Germanium growth from germane with pairwise desorption of hydrogen

Student: Each germane molecule, GeH₄, carries one germanium atom. If a flux F strikes the surface and a fraction S₀ sticks, the growth flux should be F S₀. Why does the growth law need hydrogen at all?

Lecturer: Because S₀ is defined here as the sticking probability on a surface free of hydrogen, and every molecule that sticks leaves four H atoms behind. They block sites until they desorb. Let me define the quantities first.

F = germane molecules striking unit area per unit time
R = germanium atoms joining the film per unit area and time
N = surface sites per unit area
θ = fraction of sites that hold an H atom
D = H₂ molecules leaving unit area per unit time at θ = 1

Student: Does D count atoms or molecules?

Lecturer: Molecules. An atom count would give 2D at full coverage. Now the premises.

Premise 1. F, S₀, D and the temperature are constant in time and uniform over the surface, and growth does not change F.

Premise 2. Hydrogen hops between sites fast enough to keep the occupation random, so neighbouring sites are occupied independently.

Premise 3. A molecule sticks with probability S₀ if it meets two free neighbouring sites, and otherwise it returns to the gas. Once stuck, it stays.

Premise 4. All four H atoms of a stuck molecule pass to surface sites and its germanium atom joins the lattice. That atom covers one site and offers one new site, so N stays fixed.

Premise 5. Hydrogen leaves as H₂, formed from two H atoms on neighbouring sites. No H₂ adsorbs again and no hydrogen is buried in the film.

Premise 6. Partly decomposed molecules pass on their hydrogen quickly compared with changes in θ, and they hold a share of the sites that can be neglected.

Student: Then I can write the two rates. By premise 2, two neighbouring sites are both free with probability (1 − θ)² and both hold hydrogen with probability θ². So

sticking flux = F S₀ (1 − θ)²
H₂ desorption flux = D θ²

But I object to the first line. Four H atoms need four sites. Shouldn't the exponent be 4?

Lecturer: The exponent counts the sites needed in the step that decides whether the molecule stays. By premise 3 that step needs two. The other sites are needed later, by a molecule that is already bound.

Student: Later, it may find no free site. Then the unfinished molecules pile up, and premise 6 fails just when the surface is full.

Lecturer: Let us calculate the pile-up. Take this sequence as a model. The molecule first splits into GeH₃ on one site and H on the other. Three transfers follow:

GeH₃ → GeH₂ + H
GeH₂ → GeH + H
GeH → Ge in the lattice + H

Each transfer needs one free neighbouring site. Let f be the fraction of free sites, η_j the fraction of sites holding the intermediate of stage j, and k_j f the rate at which one such intermediate makes its transfer. In the steady state every stage passes on as many molecules as stick:

N k_j f η_j = F S₀ f²

Dividing by N k_j f gives

η_j = f F S₀/(N k_j)

The three stages together hold the fraction ε f of the sites, with

ε = (F S₀/N) (1/k₁ + 1/k₂ + 1/k₃)   (1)

Student: So the stock of intermediates shrinks together with f. Fewer free sites slow each transfer, but they slow the supply by a higher power.

Lecturer: Yes, that is what the f² on one side and the f on the other express. We shall put ε back once we have the growth law, and see what premise 6 demands. For now ε = 0 and f = 1 − θ.

Student: Before that, does the site count close? Sticking takes two free sites and the transfers take three. That makes five, for four H atoms.

Lecturer: The germanium atom returns one when it joins the lattice, by premise 4. The net cost is four sites, one for each H atom. Two H₂ molecules must leave to free them again.

Student: Then the hydrogen balance follows. Each sticking event adds four H atoms and each desorption event removes two:

N dθ/dt = 4 F S₀ (1 − θ)² − 2 D θ²   (2)

In the steady state the left side is zero. That gives a quadratic equation, and a quadratic can have two roots. Which one does the surface choose?

Lecturer: Look at the right side of (2) between θ = 0 and θ = 1. It starts at 4 F S₀, which is positive, and ends at −2D, which is negative. Its derivative with respect to θ is

−8 F S₀ (1 − θ) − 4 D θ

which is negative throughout that interval. The right side therefore crosses zero exactly once there. Below the crossing θ rises, above it θ falls, so the surface approaches this root from any initial coverage.

Student: And the other root?

Lecturer: Set the right side of (2) to zero and divide by 2 D (1 − θ)². This is allowed, because θ = 1 does not solve the balance for D > 0:

[θ/(1 − θ)]² = 2 F S₀/D

Define

x = √(2 F S₀/D)   (3)

The two candidates are θ/(1 − θ) = x and θ/(1 − θ) = −x. The second gives θ = x/(x − 1). For x < 1 this is negative, for x > 1 it exceeds 1, and for x = 1 there is no such solution. It is never a coverage. The first gives

θ = x/(1 + x),  1 − θ = 1/(1 + x)   (4)

Student: Now the growth flux. Each stuck molecule supplies one germanium atom, so R = F S₀ (1 − θ)². With (4),

R = F S₀/(1 + √(2 F S₀/D))²   (5)

I would like a check that does not use the sticking rate again.

Lecturer: Use the hydrogen that leaves. Each germanium atom came with four H atoms, which make two H₂ molecules. Hence R = D θ²/2, and (4) turns this into

R = (D/2) x²/(1 + x)²   (6)

From (3), D x²/2 = F S₀. So (6) and (5) are the same function.

Student: The two forms show the limits. For F → 0 at fixed S₀ and D, x → 0 and (5) gives R/(F S₀) → 1. For F → ∞, x → ∞ and (6) gives R → D/2. But I don't trust the factor one half. One H₂ molecule leaves two free sites, and a germane molecule needs two free sites to stick. Shouldn't the plateau be D?

Lecturer: Two free sites admit the molecule, but they do not pay for its hydrogen. Suppose R were D. Hydrogen would arrive at 4D atoms per area and time, while at most 2D atoms could leave. The coverage would keep rising, so this is no steady state. With R = D/2 the arrival is 2D atoms, which matches the largest possible departure.

Student: How quickly does R reach either limit?

Lecturer: Expand 1/(1 + x)² for small x. Its first terms are 1 − 2x, so

R ≈ F S₀ (1 − 2x) for x ≪ 1

For large x write x²/(1 + x)² = 1/(1 + 1/x)² and expand in 1/x:

R ≈ (D/2) (1 − 2/x) for x ≫ 1

Since x grows as √F, the relative gap to the plateau closes as 1/√F.

Student: Could I simply take the smaller of F S₀ and D/2?

Lecturer: That choice is worst where the two are equal. There x = 1, θ = 1/2, and (5) gives R = F S₀/4. The growth flux is a quarter of either limit.

Student: Then how do the two limits combine, if not by taking the smaller one?

Lecturer: Take the inverse square root of (5):

1/√R = (1 + x)/√(F S₀)

By (3), x/√(F S₀) = √(2/D). Therefore

1/√R = 1/√(F S₀) + 1/√(D/2)   (7)

The inverse square roots of the two limiting fluxes add. If F is varied at fixed temperature, with S₀ and D constant, 1/√R plotted against 1/√F is a straight line. Its slope is 1/√S₀ and its intercept is √(2/D).

Student: So one series of growth rates gives both parameters. What reaction order would I read from such a series at a single flux?

Lecturer: Define the order as n = d ln R/d ln F at fixed S₀ and D. From (5),

ln R = ln(F S₀) − 2 ln(1 + x)

Since x is proportional to √F, dx/d ln F = x/2. The derivative is

n = 1 − x/(1 + x) = 1/(1 + x) = 1 − θ   (8)

The order equals the free fraction of the surface.

Student: That looks suspicious. The sticking rate contains (1 − θ)², yet the order contains 1 − θ to the first power.

Lecturer: They answer different questions. The factor (1 − θ)² is the sticking probability relative to the free surface. The order also includes the shift of θ when F changes, and the derivative above carries that shift through x.

Student: Then there should be a matching sensitivity to D.

Lecturer: There is. At fixed F and S₀, x is proportional to 1/√D, so dx/d ln D = −x/2 and

d ln R/d ln D = x/(1 + x) = θ   (9)

The sensitivities (8) and (9) add to 1. This must be so, because doubling both F and D leaves x unchanged and doubles R.

Student: Can I turn (9) into an activation energy?

Lecturer: With one more premise. Let

D = N ν exp(−E_d/(k_B T))   (10)

with N, ν and E_d independent of temperature. Define the apparent activation energy of growth at fixed F and S₀ as E_app = −d ln R/d[1/(k_B T)]. The chain rule and (9) give

E_app = θ E_d   (11)

Student: So an Arrhenius plot would not be straight, even though D follows (10) with a single energy?

Lecturer: Correct under these premises. Heating raises D and lowers x, so θ falls and the local slope falls with it. E_app tends to E_d for θ → 1 and to zero for θ → 0.

Student: You still owe me the intermediates. What happens when ε is not zero?

Lecturer: The sites now divide into free sites, hydrogen-covered sites and intermediates:

f + θ + ε f = 1

The steady hydrogen balance is 4 F S₀ f² = 2 D θ², so θ = x f. Inserting this gives f = 1/(1 + x + ε), and R = F S₀ f² becomes

R = F S₀/(1 + x + ε)²   (12)

Premise 6 thus requires ε ≪ 1 + x for the steady growth flux.

Student: But ε is proportional to F and x to √F. At fixed k_j, a sufficiently large flux would make ε the largest term.

Lecturer: Yes. The limit F → ∞ that led to D/2 was taken with ε = 0. For finite k_j, growth close to D/2 requires both x ≫ 1 and ε ≪ x.

Student: One more objection. I switch on the germane, and you immediately use the steady state. How long must I wait?

Lecturer: Let δ be a small deviation of θ from its steady value. Linearising (2) gives

N dδ/dt = −[8 F S₀ (1 − θ) + 4 D θ] δ

Insert F S₀ = D x²/2 and (4). The bracket becomes

(4 D x² + 4 D x)/(1 + x) = 4 D x

Thus δ decays as exp(−t/τ), with

τ = N/(4 D x) = N/(4 √(2 F S₀ D))   (13)

The wait must be long compared with τ.

Student: Then let us put in numbers for germanium at 350 °C. I have a germane partial pressure p, not a flux.

Lecturer: Let the gas at the surface be ideal, with a Maxwell velocity distribution at the surface temperature T. Its number density is p/(k_B T). Averaging the velocity component towards the surface over the molecules that approach it, with those moving away counted as zero, gives √(k_B T/(2π m)). The product is

F = p/√(2π m k_B T)   (14)

where m is the mass of a germane molecule.

Student: The given conditions are T = (350 + 273.15) K = 623.15 K, p = 1 Pa and m = 76.66 amu. What about the surface parameters?

Lecturer: We assume them, so the results belong to a model germanium surface:

assumed sticking probability on the free surface: S₀ = 0.001
assumed site density: N = 7 × 10¹⁴ cm⁻²
assumed desorption prefactor: ν = 10¹³ s⁻¹
assumed desorption energy: E_d = 1.6 eV
assumed atomic density of the film: n_Ge = 4.4 × 10²² cm⁻³
assumed transfer constants: k₁ = k₂ = k₃ = 10⁴ s⁻¹

Student: Equation (14) gives F = 1.21 × 10¹⁸ cm⁻² s⁻¹, so the low-flux estimate is F S₀ = 1.21 × 10¹⁵ cm⁻² s⁻¹. Equation (10) gives D = 8.03 × 10¹⁴ cm⁻² s⁻¹, so the plateau is D/2 = 4.02 × 10¹⁴ cm⁻² s⁻¹.

Lecturer: Now use (3) and (4).

Student: x = 1.73 and θ = 0.634. More than half of the sites hold hydrogen. With (5), R = 1.61 × 10¹⁴ cm⁻² s⁻¹, which is below both limits. May I check the hydrogen?

Lecturer: Do. Calculate arrival and departure separately.

Student: Arrival is 4R = 6.46 × 10¹⁴ cm⁻² s⁻¹. Departure is 2 D θ² = 6.46 × 10¹⁴ cm⁻² s⁻¹. They agree. And the intermediates?

Lecturer: Equation (1) gives ε = 5.2 × 10⁻⁴. By (12), this lowers R by 0.038 percent, so we keep (5) for this model.

Student: The film thickens at the speed R/n_Ge = 0.0367 nm/s. A run of 600 s should then add 22.0 nm, if the initial transient is short.

Lecturer: Equation (13) gives τ = 0.126 s, less than a hundredth of the run time.

Student: Suppose I double the germane pressure to double the growth rate.

Lecturer: At the same temperature, F doubles and x increases by √2. Equation (5) then multiplies R by 1.25, not by 2. The local order from (8) is n = 0.366.

Compared with its two limits, F S₀ and D/2, the growth flux R from (5) is lower at every pressure plotted, and where the limits cross it is a quarter of either. The temperature is held at 350 °C and S₀, N, ν and E_d at their assumed values. R runs close to F S₀ at the low-pressure end, then bends over gradually towards D/2.

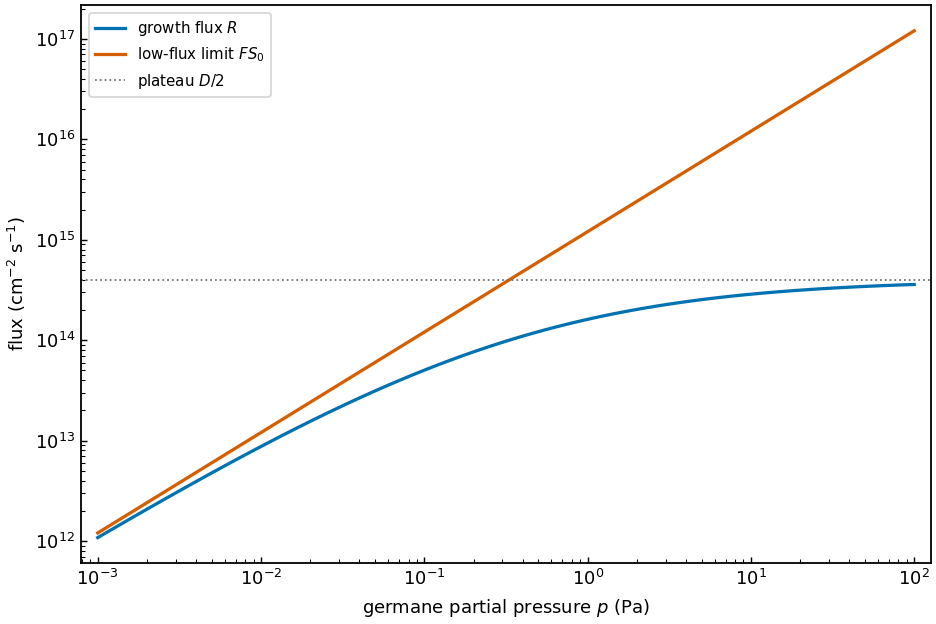

Student: And if I change the temperature slightly, with F and S₀ held fixed?

Lecturer: Equation (11) gives E_app = 1.01 eV. It is smaller than the assumed E_d because part of the surface is free of hydrogen. For this model at 350 °C and 1 Pa, the growth speed is 0.0367 nm/s.